# Lattice spacing from one phonon frequency

Harmonic phonons for the bcc Coulomb model are done: point ions of charge $e$ and mass $M=10$ u in a rigid, uniform neutralizing background. Along [100], whatever the green curve loses, the dashed one gains.

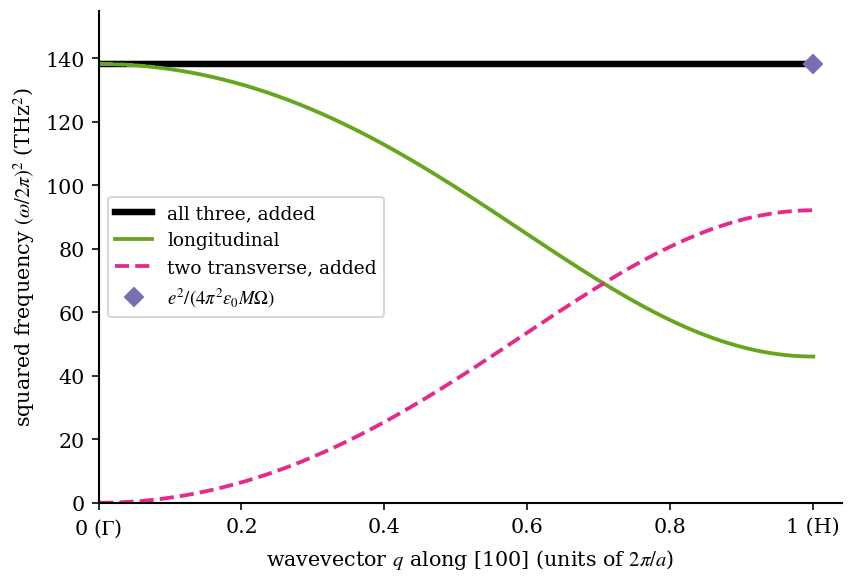

Suspicion: the black line is measuring density. Away from its source, a Coulomb potential has zero Laplacian, so the other ions only redistribute stiffness among directions. The total comes from the background at the ion's own site, and neutrality fixes that density at one charge $e$ per ion volume $\Omega$.

Test it at H, using the green curve alone. Cubic symmetry makes all three modes equal there, which the dashed endpoint bears out. Tripling the green height gives $S\approx138$ THz², so

$$\Omega=\frac{e^2}{4\pi^2\varepsilon_0MS}\approx3.2\times10^{-29}\ \mathrm{m^3}.$$

With two ions per cube, $a=(2\Omega)^{1/3}\approx0.40$ nm, the edge I put in.

So in this model a single frequency at H, the sort of thing inelastic neutron scattering measures, fixes the spacing that diffraction gets from Bragg angles. In a real metal, electrons screen the ions and short-range repulsion adds stiffness, so a mismatch between the two spacings would signal forces beyond this model.